# Open-system hull and tie-line reversal in a model Sr–Ti–Si–O contact

**The result.** When a gas fixes the oxygen chemical potential $\mu_\mathrm{O}$, the stable solids lie on the lower convex hull of

$$\phi=\frac{g-x_\mathrm{O}\,\mu_\mathrm{O}}{1-x_\mathrm{O}} \tag{1}$$

plotted against the fractions of the other elements. Here $g$ is the Gibbs energy per mole of atoms and $x_\mathrm{O}$ is the atomic fraction of oxygen. A reaction between pure solids that releases $n\neq0$ moles of O₂, with standard Gibbs energy $\Delta G^0$, reverses at the oxygen pressure $p^*$ given by

$$\frac{p^*}{p_0}=\exp\left(-\frac{\Delta G^0}{nRT}\right). \tag{2}$$

**The question.** A SrTiO₃ film lies on silicon at $T$ = 900 K. The gas is set midway in the range of $\mu_\mathrm{O}$ over which the two solids coexist. In which direction, and how far, does the stability of the contact move in each of these cases?

1. The gas is made drier or wetter.
2. The temperature is raised.
3. The film is strained.
4. The activity of silicon is lowered.
5. A silicate is allowed to form.

**The premises.** The solids are pure and stoichiometric, their Gibbs energies do not depend on the gas pressure, and interface energies are left out. The gases are ideal. Oxygen passes between gas and solids, while Sr, Ti and Si stay in the solids. Gibbs energies are counted from solid Sr, Ti and Si and from O₂ at $p_0$ = 100 kPa, all at the temperature in question. At an oxygen partial pressure $p$ the chemical potential of O₂ is then

$$\mu\equiv2\mu_\mathrm{O}=RT\ln(p/p_0).$$

The chemical formulas label model solids with assumed, round parameters, and every numerical result is the model's.

## Comments on the result

**On subtracting $x_\mathrm{O}\mu_\mathrm{O}$.** When the solids take up $N_\mathrm{O}$ moles of oxygen atoms, the Gibbs energy of the gas falls by $\mu_\mathrm{O}N_\mathrm{O}$. Minimising the Gibbs energy of solids and gas together therefore means minimising $\Phi=G_\mathrm{solids}-\mu_\mathrm{O}N_\mathrm{O}$. A solid containing $N$ moles of atoms contributes $N(g-x_\mathrm{O}\mu_\mathrm{O})$.

**On dividing by $1-x_\mathrm{O}$.** The lever rule needs a conserved amount, and $N$ changes when oxygen enters or leaves. The conserved amount is $N(1-x_\mathrm{O})$, and $\Phi$ divided by it is Eq. (1). The matching coordinates are $y_i=x_i/(1-x_\mathrm{O})$ for $i$ = Sr, Ti, Si. If solid $j$ holds the share $\lambda_j$ of the conserved atoms, a mixture has the composition $\sum_j\lambda_j\mathbf y_j$ and the potential $\sum_j\lambda_j\phi_j$. The least such potential at each composition is, by definition, the lower convex hull.

**On four elements in a triangle.** The three $y_i$ add up to one, so the quaternary system is described by a ternary diagram. This is a section at constant $\mu_\mathrm{O}$, with compositions projected from the oxygen corner: Si and SiO₂ fall on the same point. Triangular facets of the hull are three-solid equilibria, and their edges are tie-lines. The gas changes the heights at the rates

$$\frac{\partial\phi}{\partial\mu_\mathrm{O}}=-\frac{x_\mathrm{O}}{1-x_\mathrm{O}},$$

so a rise in $\mu_\mathrm{O}$ lowers the oxygen-rich points fastest.

**On the sign in the exponent.** Pure solids have unit activity, so the reaction has $\Delta G=\Delta G^0+nRT\ln(p/p_0)$. Setting this to zero gives Eq. (2). For $n>0$ the reaction runs forward below $p^*$ and backward above it. At fixed temperature, a change in the energies of the solids moves the reversal by

$$\delta\ln p^*=-\frac{\delta(\Delta G^0)}{nRT}. \tag{3}$$

For $n=0$ the pressure drops out of $\Delta G$, and the gas cannot reverse the reaction.

## Comments on the starting state

**On the list of solids.** The model contains Sr, Ti and Si, with $\phi=0$ at the corners, and five compounds. Their Gibbs energies of formation $G$ at 900 K, per mole of formula units, are assumed.

| Solid | Assumed $G$ (kJ/mol) | $(y_\mathrm{Sr},y_\mathrm{Ti},y_\mathrm{Si})$ | $\phi$ |
|---|---|---|---|
| SrO | −500 | (1, 0, 0) | $G-\mu/2$ |
| TiO₂ | −780 | (0, 1, 0) | $G-\mu$ |
| SiO₂ | −750 | (0, 0, 1) | $G-\mu$ |
| SrTiO₃ | −1430 | (1/2, 1/2, 0) | $(G-3\mu/2)/2$ |
| TiSi₂ | −140 | (0, 1/3, 2/3) | $G/3$ |

**On what reverses.** The segments SrTiO₃–Si and SrO–TiSi₂ cross at $\mathbf y=(1/4,1/4,1/2)$. The crossing corresponds to the reaction

$$\mathrm{SrTiO_3+2\,Si\rightarrow SrO+TiSi_2+O_2}, \tag{4}$$

with $n=1$ and $\Delta G^0$ = 790 kJ/mol. At that point the second segment lies above the first by $(\Delta G^0+\mu)/4$, since the reaction involves four conserved atoms. The segments exchange their order at

$$\mu_1=-\Delta G^0=G_\mathrm{SrTiO_3}-G_\mathrm{SrO}-G_\mathrm{TiSi_2}.$$

**On whether the reversal lies on the hull.** Equation (2) compares two sets of solids, and a third set may lie below both. Solids coexist on the hull when a plane $\phi=\sum_iy_i\mu_i$ passes through their points with no point below it. The corner heights $\mu_i$ are the chemical potentials of Sr, Ti and Si. For a solid with $\nu_i$ atoms of each element per formula unit, the condition reads

$$\sum_{i=\mathrm{Sr,Ti,Si}}\nu_i\mu_i\le G-\tfrac12\nu_\mathrm{O}\,\mu,$$

with equality for the solids present.

The contact sets $\mu_\mathrm{Si}=0$ and $\mu_\mathrm{Sr}+\mu_\mathrm{Ti}=G_\mathrm{SrTiO_3}-3\mu/2$. The inequality for SiO₂ demands $\mu\le\mu_2\equiv G_\mathrm{SiO_2}$. The other solids put separate upper bounds on $\mu_\mathrm{Sr}$ and $\mu_\mathrm{Ti}$, so the remaining necessary and sufficient condition is

$$G_\mathrm{SrTiO_3}-\tfrac32\mu\le\min\left(0,\;G_\mathrm{SrO}-\tfrac12\mu\right)+\min\left(0,\;G_\mathrm{TiSi_2},\;G_\mathrm{TiO_2}-\mu\right). \tag{5}$$

For $\mu\le\mu_2$ the TiO₂ entry is at least −30 kJ/mol, so the second minimum is $G_\mathrm{TiSi_2}$. In the first minimum, the SrO entry then requires $\mu\ge\mu_1$. The zero entry requires $\mu\ge$ −860 kJ/mol, which is a weaker demand. The contact is therefore stable in the window $\mu_1\le\mu\le\mu_2$.

Below $\mu_1$, the plane through Si, SrO and TiSi₂ passes under SrTiO₃. It satisfies the other inequalities down to $\mu=2G_\mathrm{SrO}$, so SrO–TiSi₂ does replace SrTiO₃–Si as a tie-line. By contrast, Eq. (2) puts the reversal of TiO₂ + 2 Si → TiSi₂ + O₂ at $\mu$ = −640 kJ/mol. This is above $\mu_2$, where silicon has left the hull, so it marks no change of the hull.

**On measuring stability.** The window runs from $\mu_1$ = −790 kJ/mol to $\mu_2$ = −750 kJ/mol. The corresponding pressures are $p_1/p_0$ = 1.4 × 10⁻⁴⁶ and $p_2/p_0$ = 3.0 × 10⁻⁴⁴. Define two margins,

$$D_1=\mu-\mu_1,\qquad D_2=\mu_2-\mu.$$

They are the Gibbs energies of reaction (4) and of Si + O₂ → SiO₂, and the contact fails when either is negative. Their sum is the width $W=\mu_2-\mu_1$ = 40 kJ/mol, which does not depend on the gas. At the start $\mu$ = −770 kJ/mol, and each margin is $W/2$ = 20 kJ/mol.

**On how the gas sets $\mu$.** Let hydrogen and water vapour be in equilibrium through 2 H₂ + O₂ → 2 H₂O, with no hydrogen entering the solids. With $r=p_\mathrm{H_2O}/p_\mathrm{H_2}$,

$$\mu=2G_\mathrm{w}+2RT\ln r. \tag{6}$$

For an assumed standard Gibbs energy of formation of the vapour, $G_\mathrm{w}$ = −200 kJ/mol, the starting gas has $r$ = 1.8 × 10⁻¹¹.

## Comments on the five changes

Each change is made from the starting state.

### 1. A drier or wetter gas

**Reasoning.** The edges belong to the solids and stay in place. A drier gas lowers $\mu$ and favours the side of a reaction whose solids hold less oxygen, so it drives the contact towards the silicide. A wetter gas drives it towards SiO₂. One margin gains what the other loses.

**Calculation.** By Eq. (6), multiplying $r$ by $f$ changes $\mu$ by $2RT\ln f$. Dividing $r$ by 10 lowers $\mu$ by 34.5 kJ/mol. Then $D_1$ = −14.5 kJ/mol, and the tie-line reverses. Multiplying $r$ by 10 gives $D_2$ that same negative value, and the silicon oxidises. The contact tolerates a factor of $\exp[W/(4RT)]$ = 3.81 in either direction. Diluting the mixture with argon scales both partial pressures alike and changes neither margin.

### 2. A higher temperature

**Reasoning.** Assume a formation entropy of $-s$ per mole of O₂ bound in any solid oxide, with $s$ = 180 J/(mol K), and zero for TiSi₂. For water vapour assume $-s_\mathrm{w}$ per mole, with $s_\mathrm{w}$ = 50 J/(mol K). Take these entropies and the formation enthalpies as independent of temperature.

At fixed $\mu$, heating by $\Delta T$ then changes each $\phi$ as a fall of $\mu$ by $s\,\Delta T$ at fixed temperature would. Both edges rise by $s\,\Delta T$, and $W$ is unchanged. Reaction (4) is endothermic, so heating at fixed $p$ should push it forward. At fixed $r$ the released oxygen ends up in water. That exothermic step offsets part of the enthalpy, so the push should be weaker.

**Calculation.** At fixed $p$ the reaction enthalpy is $\Delta H=\Delta G^0+Ts$ = 952 kJ/mol. Equation (2) gives $d\ln p_1/dT=\Delta H/(RT^2)$, so heating by 30 K multiplies $p_1$ by 60.6. At fixed $r$ the reaction is

$$\mathrm{SrTiO_3+2\,Si+2\,H_2\rightarrow SrO+TiSi_2+2\,H_2O},$$

with $\Delta H=\Delta G^0+Ts+2(G_\mathrm{w}-Ts_\mathrm{w})$ = 462 kJ/mol.

In both cases $D_1$ is linear in temperature, with slope $-(\Delta H-D_1)/T$ evaluated at the start. It reaches zero after a rise of

$$\Delta T^*=T\,\frac{W/2}{\Delta H-W/2}.$$

| Held fixed | $D_1$ after heating by 30 K (kJ/mol) | $\Delta T^*$ (K) |
|---|---|---|
| oxygen pressure $p$ | −11.1 | 19.3 |
| ratio $r$ | 5.27 | 40.7 |

The same heating reverses the tie-line at fixed $p$ and leaves the contact stable at fixed $r$.

Temperature moves both edges of the window, and the plot shows the contact's stable band between $p_1$ and $p_2$ together with the two paths of a gas that starts midway at 900 K. At fixed $p$, the rising edge $p_1$ overtakes the gas at 919 K. At fixed $r$ = 1.8 × 10⁻¹¹ the oxygen pressure rises too, though more slowly than the edges, so the reversal is put off until 941 K.

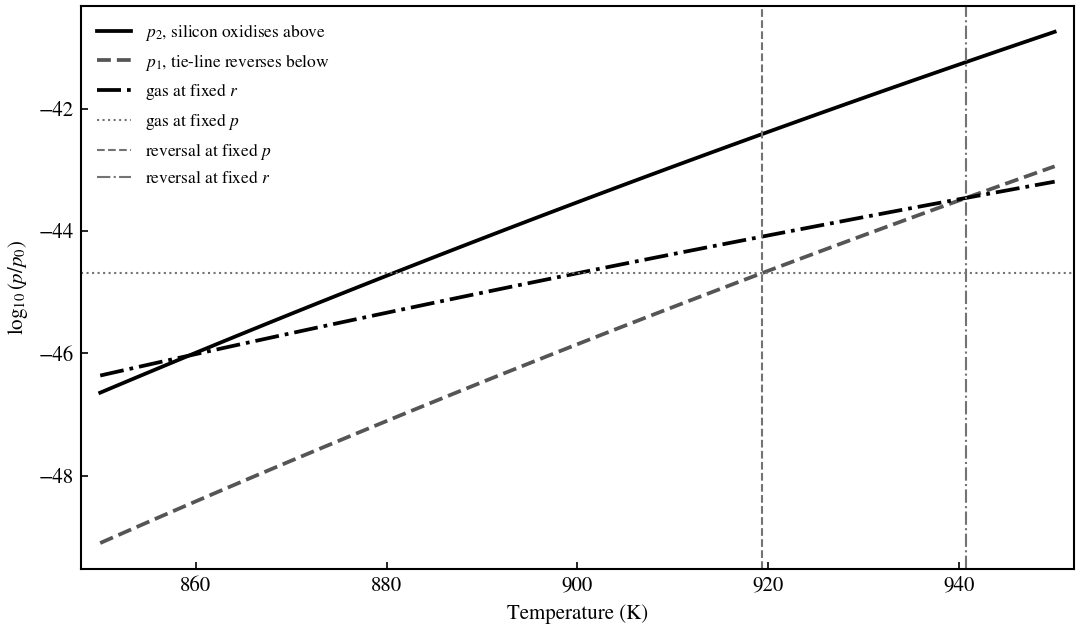

### 3. A strained film

**Reasoning.** Let the film store elastic energy while the products form unstrained, and add that energy to $G_\mathrm{SrTiO_3}$. A reactant of (4) is raised, so $\Delta G^0$ falls and, by Eq. (3), $p_1$ rises. The oxidation of silicon does not involve the film, so $p_2$ stays. The window narrows from below.

**Calculation.** Take a linear elastic film with a free surface and an equal strain $\varepsilon$ along both in-plane axes. Each axis carries the stress $M\varepsilon$, where $M$ is the biaxial modulus. For a molar volume $V$ the stored energy is

$$u=V\int_0^\varepsilon2M\varepsilon'\,d\varepsilon'=VM\varepsilon^2,$$

the same for tension and compression. Assume $M$ = 400 GPa and $V$ = 36 cm³/mol. A strain of 2 % gives $u$ = 5.76 kJ/mol and multiplies $p_1$ by $\exp[u/(RT)]$ = 2.16. The margin $D_1$ falls to 14.2 kJ/mol, so the contact survives. The window closes at $u=W$, which in this model is a strain of 5.3 %.

### 4. A lower silicon activity

**Reasoning.** Replace the pure substrate by a large reservoir of silicon diluted with an element that enters no other solid. Then $\mu_\mathrm{Si}=RT\ln a$, with activity $a<1$. Both reactions that destroy the contact consume silicon, so both become less favourable and the window widens at both ends. Reaction (4) uses two Si per O₂ and the oxidation uses one, so the lower edge should move twice as far.

**Calculation.** In Eq. (5) the entry $G_\mathrm{TiSi_2}$ becomes $G_\mathrm{TiSi_2}-2RT\ln a$, and the SiO₂ bound becomes $\mu\le G_\mathrm{SiO_2}-RT\ln a$. As long as the SrO and TiSi₂ entries remain the minima,

$$p_1\rightarrow a^2p_1,\qquad p_2\rightarrow p_2/a,\qquad W\rightarrow W-3RT\ln a.$$

For $a$ = 0.5 they do remain the minima. The pressure $p_1$ is multiplied by 0.25 and $p_2$ by 2.0, and the width grows to 55.6 kJ/mol.

### 5. A silicate among the solids

**Reasoning.** A further solid adds an inequality, so it cannot widen the window. SrSiO₃ projects to (1/2, 0, 1/2), and its segment to TiSi₂ crosses SrTiO₃–Si at (1/5, 1/5, 3/5). The reaction is

$$\mathrm{SrTiO_3+3\,Si\rightarrow SrSiO_3+TiSi_2}. \tag{7}$$

It has $n=0$: at the crossing, both segments sink at the same rate as $\mu$ rises. The silicate should therefore either leave the window untouched or remove all of it.

**Calculation.** The first minimum in Eq. (5) gains the entry $G_\mathrm{SrSiO_3}-3\mu/2$. The terms in $\mu$ cancel, and the added condition is

$$\Delta G_7=G_\mathrm{SrSiO_3}+G_\mathrm{TiSi_2}-G_\mathrm{SrTiO_3}=W+\Delta_\mathrm{ox}\ge0,$$

where $\Delta_\mathrm{ox}=G_\mathrm{SrSiO_3}-G_\mathrm{SrO}-G_\mathrm{SiO_2}$ is the Gibbs energy of forming the silicate from its two oxides. The window is untouched for $\Delta_\mathrm{ox}\ge-W$ and absent otherwise.

An assumed $G_\mathrm{SrSiO_3}$ = −1380 kJ/mol gives $\Delta_\mathrm{ox}$ = −130 kJ/mol and $\Delta G_7$ = −90 kJ/mol. No oxygen pressure then makes the model film stable on pure silicon. Heating leaves $\Delta G_7$ unchanged under the entropy premise of change 2, and strain lowers it by $u$. Diluting the silicon raises it by $-3RT\ln a$, which restores the contact in the starting gas once $a$ has fallen to $\exp[\Delta G_7/(3RT)]$ = 0.018.